# Margin comments on Fock's solution of the two-dimensional atom

**Beside the integral equation: where the kernel comes from.** A particle of reduced mass $\mu$ moves in a plane in the potential $-Ze^2/(4\pi\varepsilon_0\varepsilon r)$, with $Z>0$. Lengths are measured in $a=4\pi\varepsilon_0\varepsilon\hbar^2/(\mu e^2)$ and energies in $E_a=\hbar^2/(\mu a^2)$, so that $H=-\tfrac12\nabla^2-Z/r$. We define $\Phi(\mathbf q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}\psi(\mathbf r)$, abbreviate $\int_q=\int d^2q/(2\pi)^2$, and normalise to $\int_q|\Phi|^2=1$. The planar transform of $1/r$ is $2\pi\int_0^\infty J_0(qr)\,dr=2\pi/q$. A bound state of energy $E=-q_0^2/2$ therefore obeys

$$\frac{q^2+q_0^2}{2}\,\Phi(\mathbf q)=\int_{q'}\frac{2\pi Z}{|\mathbf q-\mathbf q'|}\,\Phi(\mathbf q').\tag{1}$$

**Beside the projection: why the power is 3/2.** Leave the scale $\kappa>0$ of the projection free for now. Map $\mathbf q$ to the unit vector $\mathbf u$ that has the same azimuth $\varphi$ and the polar angle given by

$$\cos\theta=\frac{q^2-\kappa^2}{q^2+\kappa^2},\qquad \sin\theta=wq,\qquad w=\frac{2\kappa}{q^2+\kappa^2}=\frac{1-\cos\theta}{\kappa}.$$

Differentiating $\cos\theta$ and expanding $|\mathbf u-\mathbf u'|^2=2-2\,\mathbf u\cdot\mathbf u'$ gives

$$d\Omega=w^2\,d^2q,\qquad |\mathbf u-\mathbf u'|=\sqrt{ww'}\;|\mathbf q-\mathbf q'|.$$

Under the integral in (1), the measure supplies $w'^{-2}$ and the kernel supplies $w'^{1/2}$. A factor $w'^{3/2}$ in the wave function cancels both. This suggests the basis functions

$$b_i(\mathbf q)=2\pi\sqrt\kappa\;w^{3/2}\,Y_i(\mathbf u),$$

with $Y_i$ orthonormal on the sphere. Since $(q^2+\kappa^2)/2=\kappa/w$, their overlap and Hamiltonian matrices are

$$S_{ij}=\int d\Omega\,(1-\cos\theta)\,Y_i^*Y_j,\qquad H_{ij}+\frac{\kappa^2}{2}S_{ij}=\kappa^2\delta_{ij}-\frac{Z\kappa}{2\pi}\int d\Omega\;Y_i^*\,KY_j,\tag{2}$$

where $(KY)(\mathbf u)=\int d\Omega'\,Y(\mathbf u')/|\mathbf u-\mathbf u'|$.

**Before the spherical harmonics: four modes suffice.** Take the functions $1,u_x,u_y,u_z$, which span $Y_{00}$, $Y_{10}$ and $Y_{1,\pm1}$. This is the smallest space that is closed under rotations of the sphere and contains two values of $l$. If $\gamma$ is the angle between $\mathbf u$ and $\mathbf u'$, then $|\mathbf u-\mathbf u'|=2\sin(\gamma/2)$. The part of $\mathbf u'$ perpendicular to $\mathbf u$ averages to zero, which leaves

$$K1=2\pi\int_0^\pi\cos\frac\gamma2\,d\gamma=4\pi,\qquad K\mathbf u=2\pi\,\mathbf u\int_0^\pi\cos\gamma\,\cos\frac\gamma2\,d\gamma=\frac{4\pi}{3}\,\mathbf u.$$

Thus $K$ maps each of the four modes onto itself. The matrix $H+\tfrac12\kappa^2S$ is diagonal, with one entry $d_0$ and three entries $d_1$:

$$d_0=\kappa(\kappa-2Z),\qquad d_1=\kappa\left(\kappa-\tfrac23Z\right).$$

The diagonal elements of $S$ equal 1, because $|Y_{lm}|^2$ is even in $\cos\theta$. The factor $\cos\theta$ also connects $Y_{00}$ with $Y_{10}$, giving the overlap $-1/\sqrt3$. The modes with $m=\pm1$ decouple by their azimuthal dependence.

**Beside "set the scale equal to $q_0$": what this achieves.** Put $\Delta=E+\kappa^2/2$. The two $p$ modes ($m=\pm1$) have $\Delta=d_1$, so $E_p=\kappa^2/2-2Z\kappa/3$. The two $s$ modes ($m=0$) satisfy

$$\begin{pmatrix}d_0-\Delta&\Delta/\sqrt3\\ \Delta/\sqrt3&d_1-\Delta\end{pmatrix}\begin{pmatrix}c_0\\c_1\end{pmatrix}=0,\tag{3}$$

with the roots

$$E_\pm=-\frac{\kappa^2}{2}+\frac34\left[d_0+d_1\pm\sqrt{(d_0+d_1)^2-\tfrac83d_0d_1}\right].$$

The coupling in (3) vanishes when $\Delta=0$, that is, when $\kappa=q_0$. This is a root if and only if $d_0d_1=0$, which selects $\kappa=2Z$ or $\kappa=2Z/3$.

| Scale $\kappa$ | $E_-/Z^2$ | $E_+/Z^2$ | $E_p/Z^2$ (twice) |
|---|---|---|---|
| $2Z$ | -2.000 | 2.000 | 0.667 |
| $Z$ | -1.866 | -0.134 | -0.167 |
| $2Z/3$ | -1.556 | -0.222 | -0.222 |
| General result (4) | -2.000 | -0.222 | -0.222 |

At $\kappa=2Z$ the lowest state is the single mode $b_{00}$, with energy $-2Z^2$. At $\kappa=2Z/3$ the upper $s$ state is the single mode $b_{10}$, and it joins both $p$ states at $-2Z^2/9$. The other model entries lie above the general values, as the Rayleigh–Ritz principle requires. Each level thus needs its own sphere.

The plot below follows the four-mode energies $E_-$, $E_+$ and $E_p$, divided by $Z^2$, as the scale $\kappa/Z$ varies, with the two lowest levels of (4) as horizontal lines. The curve $E_-$ touches $-2Z^2$ in a very flat minimum at $\kappa=2Z$, where the other two lie far above their exact level. These two, $E_+$ and $E_p$, touch $-2Z^2/9$ together at $\kappa=2Z/3$, where $E_-$ has only 7/9 of the true binding energy.

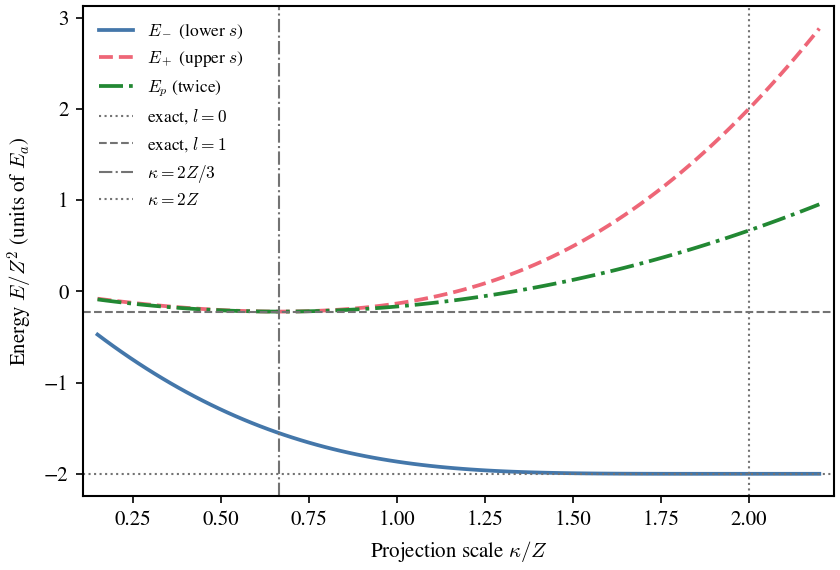

**Beside the general statement: all $l$ at once.** With $\kappa=q_0$ and $\Phi=w^{3/2}\chi$, equation (1) becomes

$$q_0\,\chi=\frac{Z}{2\pi}K\chi.$$

The kernel depends on $\mathbf u\cdot\mathbf u'$ alone. By the Funk–Hecke theorem, $Y_{lm}$ is an eigenfunction of $K$ with the eigenvalue

$$2\pi\int_{-1}^1\frac{P_l(x)\,dx}{\sqrt{2-2x}}=\frac{4\pi}{2l+1}.$$

The integral follows from the generating function $(1-2\rho x+\rho^2)^{-1/2}=\sum_l\rho^lP_l(x)$ and Legendre orthogonality, in the limit $\rho\to1$. Hence, for $l=0,1,2,\dots$ and $|m|\le l$,

$$q_0=\frac{Z}{l+\frac12},\qquad E_l=-\frac{Z^2}{2\left(l+\frac12\right)^2},\qquad \Phi_{lm}=2\pi\sqrt{q_0}\left(\frac{2q_0}{q^2+q_0^2}\right)^{3/2}Y_{lm}(\theta,\varphi).\tag{4}$$

The normalisation is the statement $S_{ii}=1$. The two scales selected by the four-mode model are the cases $l=0$ and $l=1$, so its states with $\Delta=0$, namely $b_{00}$ at $\kappa=2Z$ and the three $b_{1m}$ at $\kappa=2Z/3$, solve the full equation (1).

A state with finite norm and kinetic energy has finite $\int d\Omega\,|\chi|^2=\int d^2q\,|\Phi|^2/w$. Completeness of the $Y_{lm}$ then shows that (4) omits no such bound state. The angular momentum in the plane is $m$, while $l$ labels the level. Its $(2l+1)$-fold degeneracy expresses the invariance of $K$ under rotations of the sphere.

**Beside "phase-space filling": the premises.** For an exciton $Z=1$, and $|\Phi_{00}|^2$ is the momentum distribution of its electron and of its hole. Take a density $n$ of ground-state excitons at rest, shared equally between two spin states in each band. To first order in $n$, the occupations per spin state are

$$f_e=f_h=\tfrac12n\,\Phi_{00}^2,\qquad 2\int_qf_e=n.$$

In the model, light drives the pair amplitude at $\mathbf q$ through a constant dipole element times the Pauli factor $1-f_e-f_h$. The envelope is held fixed at $\Phi_{00}$, and screening by the excitons and exchange are omitted. Projecting the drive on the envelope gives $\int_q(1-f_e-f_h)\Phi_{00}$. The radiating amplitude contributes a further factor $\int_q\Phi_{00}$, independent of $n$. The oscillator strength $A$ therefore obeys

$$\frac{A(n)}{A(0)}=1-\frac{n}{n_s},\qquad \frac1{n_s}=\frac{\int_q\Phi_{00}^3}{\int_q\Phi_{00}},\tag{5}$$

which defines the saturation density $n_s$.

**Beside the saturation density: where the 7 comes from.** Use the height on the sphere, $t=(1-\cos\theta)/2=\kappa^2/(q^2+\kappa^2)$. For isotropic functions, $\int_q=(\kappa^2/4\pi)\int_0^1dt/t^2$. With $\kappa=q_0=2$, the ground state is $\Phi_{00}=(\sqrt{8\pi}/q_0)\,t^{3/2}$, so

$$\frac1{n_s}=\frac{8\pi}{q_0^2}\,\frac{\int_0^1t^{5/2}\,dt}{\int_0^1t^{-1/2}\,dt}=\frac{8\pi}{7q_0^2}.$$

Restoring the unit of length,

$$n_s=\frac{7}{2\pi a^2}.\tag{6}$$

The four-mode model reproduces (6) at $\kappa=2$. At $\kappa=2/3$, its lowest root in (3) has $c_1/c_0=1/\sqrt3$, and the normalised state is $(\sqrt{48\pi}/\kappa)\,t^{3/2}(1-t)$. This state has 7/9 of the true binding energy, but in (5) it gives a fraction 0.331 of the true $n_s$. This choice of scale therefore spoils the saturation density more than the energy.

**Beside the word "saturation": $n_s$ measures a slope.** The occupations peak at $q=0$, where $f_e+f_h=8\pi n/q_0^2=7n/n_s$. The first-order premise thus requires $n\ll n_s/7$. The linear occupations would violate the Pauli bound $f_e\le1$ for $n>2n_s/7$. Accordingly, $n_s$ is the intercept of the initial tangent to $A(n)$.

**Beside the numbers: a model CdTe well.** Take a well of zero thickness with parabolic bands, an assumed reduced mass $\mu=0.07\,m_e$, and a uniform surrounding medium with the dielectric constant of CdTe. The compiled values at 300 K (Rakita 2019) are 10.2 for the static constant and 7.2 for the high-frequency constant. Each defines one version of the model. The last two rows refer to a density of 2 × 10¹⁰ cm⁻².

| Model quantity | Static $\varepsilon$ | High-frequency $\varepsilon$ |
|---|---|---|
| $a$ (nm) | 7.71 | 5.44 |
| Binding energy for $l=0$, $2E_a$ (meV) | 36.6 | 73.5 |
| Binding energy for $l=1$, $2E_a/9$ (meV) | 4.07 | 8.17 |
| $n_s$ (cm⁻²) | 1.87 × 10¹² | 3.76 × 10¹² |
| $f_e+f_h$ at $q=0$ | 0.0747 | 0.0372 |
| Loss of oscillator strength (%) | 1.07 | 0.532 |

In both versions the summed peak occupation is below one tenth at this density. By (6), $n_s\propto(\mu/\varepsilon)^2$, so the two saturation densities differ by the factor 2.01, whatever reduced mass is assumed.